# Dichlorosilane and the deposition–etching boundary of $\mathrm{SiCl_4}$ in $\mathrm{H_2}$

A feed of $\mathrm{SiCl_4}$ in $\mathrm{H_2}$ neither deposits nor etches silicon when the gas in equilibrium with the solid holds the same amount of silicon as was fed. A short formula for this boundary keeps $\mathrm{SiHCl_3}$ and $\mathrm{SiCl_2}$ beside $\mathrm{SiCl_4}$ and sets the pressure of dichlorosilane, $\mathrm{SiH_2Cl_2}$, to zero. This last assumption is the one to be dropped here.

## Premises and conventions

The gas is ideal and in equilibrium with pure solid silicon of activity 1. All silicon and chlorine enter as $\mathrm{SiCl_4}$, all hydrogen enters as $\mathrm{H_2}$, and all chlorine and hydrogen stay in the gas. $\mathrm{SiH_3Cl}$, $\mathrm{SiH_4}$ and any further species are left out throughout.

Pressures are divided by $p_0 = 1$ atm. Write $h$ for $\mathrm{H_2}$, $x$ for $\mathrm{HCl}$, and $y_4$, $y_3$, $y_2$, $y_d$ for $\mathrm{SiCl_4}$, $\mathrm{SiHCl_3}$, $\mathrm{SiH_2Cl_2}$ and $\mathrm{SiCl_2}$. Here $h$ is the hydrogen pressure in the equilibrated gas. The equilibria with the solid are

| Reaction | Pressure of the product |
|---|---|
| $\mathrm{Si + 4HCl \rightleftharpoons SiCl_4 + 2H_2}$ | $y_4 = K_4x^4/h^2$ |
| $\mathrm{Si + 3HCl \rightleftharpoons SiHCl_3 + H_2}$ | $y_3 = K_3x^3/h$ |
| $\mathrm{Si + 2HCl \rightleftharpoons SiCl_2 + H_2}$ | $y_d = K_dx^2/h$ |
| $\mathrm{Si + 2HCl \rightleftharpoons SiH_2Cl_2}$ | $y_2 = K_2x^2$ |

## Where the assumption enters

The feed brings four chlorine atoms per silicon atom. The silicon fed is therefore one quarter of the chlorine in the gas, and the silicon deposited is the part that the gas no longer holds:

$$
\frac{x+4y_4+3y_3+2y_2+2y_d}{4}-(y_4+y_3+y_2+y_d)
=\frac{x-y_3-2y_2-2y_d}{4}.
$$

A positive value means deposition, a negative one etching. $\mathrm{SiCl_4}$ drops out because it has the same Cl/Si ratio as the feed. The boundary is

$$
x = y_3+2y_2+2y_d .
$$

The assumption enters at this point, as $y_2=0$. Inserting the equilibria for the two remaining species and dividing by $x/h$ gives

$$
K_3x^2+2K_dx=h .
$$

The positive root is the short formula:

$$
x_0=\frac{R-K_d}{K_3},\qquad R=\sqrt{K_d^2+K_3h}.
$$

## The correction

With dichlorosilane kept, the term $2y_2=2K_2x^2$ joins the balance. After division by $x/h$ it reads $2K_2hx$, so that

$$
K_3x^2+2(K_d+K_2h)x=h .
$$

Dichlorosilane thus acts like an increase of $K_d$ by $K_2h$. The reason is that $\mathrm{SiH_2Cl_2}$ and $\mathrm{SiCl_2}$ both carry two chlorine atoms and both vary as $x^2$ at fixed $h$. The boundary becomes

$$
x_1=\frac{\sqrt{(K_d+K_2h)^2+K_3h}-(K_d+K_2h)}{K_3}.
$$

For the first correction, differentiate the short formula with respect to $K_d$:

$$
\frac{\partial x_0}{\partial K_d}
=\frac{1}{K_3}\left(\frac{K_d}{R}-1\right)
=-\frac{x_0}{R}.
$$

Multiplying by the increase $K_2h$ gives, to first order in $K_2$,

$$
x_1\approx x_0(1-c),\qquad c=\frac{K_2h}{R}.
$$

The boundary moves to a lower $\mathrm{HCl}$ pressure. The silicon deposited is proportional to

$$
x\left[1-\frac{K_3x^2+2(K_d+K_2h)x}{h}\right],
$$

and the bracket falls as $x$ rises. Equilibrium gas with $x<x_1$ therefore belongs to deposition, and gas with $x>x_1$ to etching. Between $x_1$ and $x_0$ the short formula predicts deposition where the fuller balance gives etching.

## What it does to the feed limit

The boundary can also be stated as a molar feed ratio $\mathrm{SiCl_4}/\mathrm{H_2}$. At the boundary the gas holds all the silicon fed, and counting hydrogen atoms in pairs gives the hydrogen fed:

$$
r=\frac{y_4+y_3+y_2+y_d}{h+\tfrac12(x+y_3+2y_2)} .
$$

The numerator contains high powers of $x$. When $x$ falls by the small fraction $c$, then to first order $y_4$ falls by the fraction $4c$, $y_3$ by $3c$ and $y_d$ by $2c$, while dichlorosilane adds $K_2x_0^2$. The silicon held at the boundary changes by

$$
\Delta S=-c\,(4y_4+3y_3+2y_d)+K_2x_0^2,
$$

with the pressures on the right taken at $x_0$.

## Size of the correction in the hot reactor

Temperature enters through the equilibrium constants. For a model system at 1000 °C, take the assumed values $K_3=$ 500, $K_d=$ 2.5, $K_2=$ 1 and $K_4=$ 5000. The results below belong to this model. The hydrogen pressure is 1 atm.

The square root is $R=$ 22.5, so the first correction is $c=$ 4.44 %. It takes the $\mathrm{HCl}$ pressure from 0.0400 atm to 0.0382 atm. The full expression for $x_1$ gives 0.0383 atm, a fall of 4.34 %.

| Quantity at the boundary | $\mathrm{SiH_2Cl_2}$ omitted | $\mathrm{SiH_2Cl_2}$ kept |
|---|---:|---:|
| $\mathrm{HCl}$ (atm) | 0.0400 | 0.0383 |
| $\mathrm{SiHCl_3}$ (atm) | 0.0320 | 0.0280 |
| $\mathrm{SiCl_2}$ (atm) | 0.00400 | 0.00366 |
| $\mathrm{SiH_2Cl_2}$ (atm) | 0 | 0.00146 |
| $\mathrm{SiCl_4}$ (atm) | 0.0128 | 0.0107 |
| Feed ratio $\mathrm{SiCl_4}/\mathrm{H_2}$ | 0.0471 | 0.0424 |

The feed limit falls by 10.0 %, more than twice the relative fall in $\mathrm{HCl}$ pressure. The high powers of $x$ in the silicon sum are the cause: the first-order formula gives $\Delta S$ as −10.9 % of the silicon held at $x_0$.

A feed ratio between the two limits shows the consequence. Take $r=$ 0.045 and solve the chlorine and hydrogen balances for $x$ at the same $h$:

- Without dichlorosilane, 0.625 % of the silicon fed is deposited.
- With dichlorosilane, the gas removes silicon from the solid, in an amount equal to 0.820 % of the silicon fed.

In this model the omission reverses the predicted sign of growth at that feed ratio.

The plot below shows the silicon deposited, as a percentage of the silicon fed, against the feed ratio for the model constants at 1000 °C, with the hydrogen pressure in the equilibrated gas held at 1 atm. Positive values mean deposition and negative ones etching. Each curve crosses zero at its own feed limit, 0.0424 with dichlorosilane and 0.0471 without it, and between these limits the two curves have opposite signs.

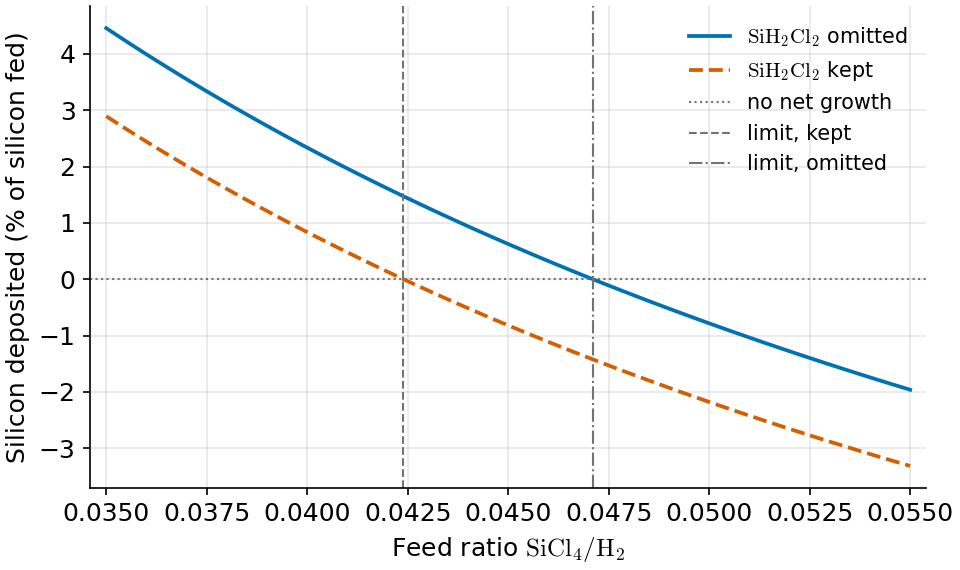

## How the correction depends on pressure

At fixed temperature the constants stay fixed, and

$$
\frac{dc}{dh}=K_2\,\frac{2K_d^2+K_3h}{2R^3}>0 .
$$

Lowering the hydrogen pressure reduces the first relative correction to the $\mathrm{HCl}$ pressure. In the same model at 0.1 atm of hydrogen, $c$ is 1.33 %. The equilibria also give $y_2/y_d=(K_2/K_d)h$, so less hydrogen shifts the balance from $\mathrm{SiH_2Cl_2}$ towards $\mathrm{SiCl_2}$, which the short formula already contains.

For a given set of constants, the condition for a small first correction to the $\mathrm{HCl}$ pressure is $K_2h\ll R$. For the silicon held at the feed limit, the corresponding condition is that $|\Delta S|$ be small against $y_4+y_3+y_d$ at $x_0$.